# How far does the field move the ion?

A fluoride ion in CaF₂ can hop 2.73 Å into a neighbouring vacancy. In a simple model with rough input values, the energy along the hop is a cosine with a barrier of 0.50 eV. Its curvature at the bottom of the well and at the top of the barrier is therefore equal in size and opposite in sign.

An electric field along the hop tilts this landscape and changes the barrier by $\Delta B$. Most of the change is a lowering by $W_1$, the work the field does on the ion over half a hop. The figure shows what is left after this linear part has been removed. $\Delta a$ is an assumed increase in the ion's polarizability volume between the well and the barrier top.

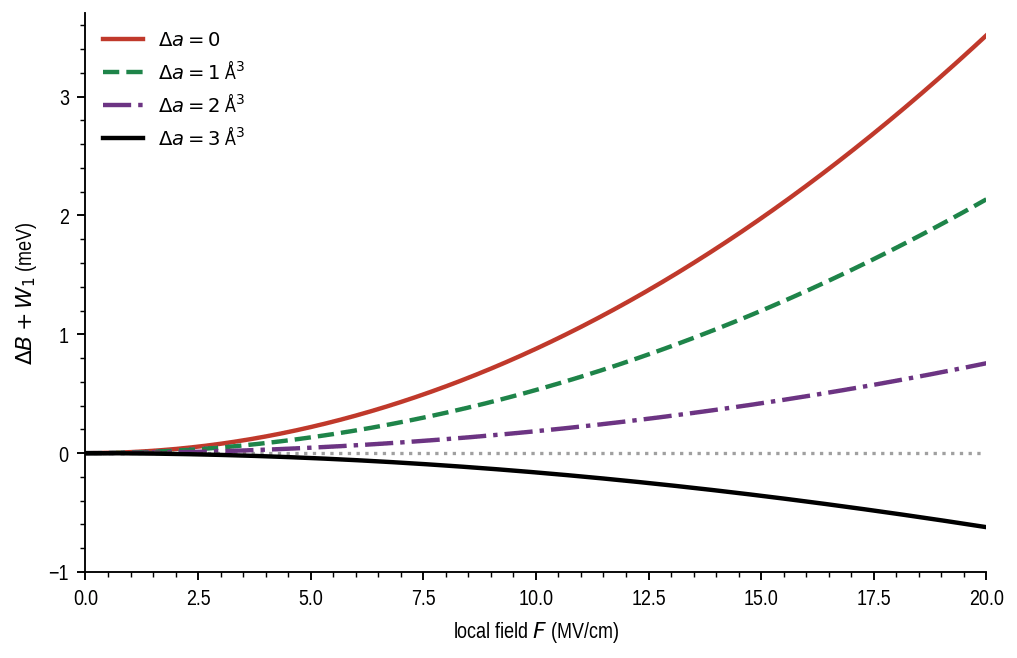

**Question.** The horizontal axis gives the local field $F$, which polarizes the electron cloud. The force on the ion comes from the macroscopic field $E$, which is 6.8 MV/cm when $F$ = 20 MV/cm. The ion carries one elementary charge, and the force is taken as uniform along the path. At $F$ = 20 MV/cm, about how far has the bottom of the well moved from its zero-field position?

- **A.** 0.02 Å
- **B.** 0.03 Å
- **C.** 0.05 Å
- **D.** 0.10 Å

## Answer: C

Use the red curve. With $\Delta a = 0$, polarizability doesn't alter the barrier, so the whole remainder comes from the movement of the well bottom and the barrier top.

Let $f$ be the force and $\delta$ the shift of the well bottom. Near the bottom, the ion behaves like a mass on a spring. The field does work $f\delta$, and half of it is stored in the spring, so the bottom sinks by $\tfrac12 f\delta$.

At the top the curvature is reversed. The highest point moves backward by the same $\delta$ and ends up higher by $\tfrac12 f\delta$. A lower bottom and a higher top both add to the barrier:

$$\Delta B + W_1 \approx \tfrac12 f\delta + \tfrac12 f\delta = f\delta .$$

The height of the red curve is thus a force times a distance. For one elementary charge, 1 MV/cm gives a force of 10 meV/Å, so here $f$ = 68 meV/Å. Divide the red curve's height at the right edge by this force, and you get about 0.05 Å, roughly 2% of the hop length.

The curve also lets you test the spring picture. Go back to $F$ = 10 MV/cm, where the force is half as large. The red curve there has only about a quarter of its final height, so the quotient, and with it the displacement, is halved. That is how a spring responds.

## Why the other options fail

**A** uses the local field for the force. Twenty MV/cm would give 200 meV/Å, and the displacement comes out about three times too small. In a complete hop between equivalent sites, the ion crosses the macroscopic potential drop, so $E$ sets the work and hence the uniform force used here.

**B** correctly assigns half of the red curve's height to the well, but then divides by the full force. That leaves out the energy stored in the spring. The well bottom sinks by $\tfrac12 f\delta$, not by $f\delta$.

**D** assigns the entire height to the well and forgets that the barrier top also moves. The number does have a meaning: it is the amount by which the distance between the well bottom and the barrier top has shrunk, since each has moved about 0.05 Å towards the other.

The other three curves can't be used in the same way. Their height also contains the lowering of the barrier by the more polarizable electron cloud at the top, while the well bottom moves by almost the same distance as before. In the green and purple curves this lowering cancels part of the rise; in the black curve it outweighs the rise. Dividing the black curve's height by the force would therefore give a negative displacement, although the ion is still pushed forward.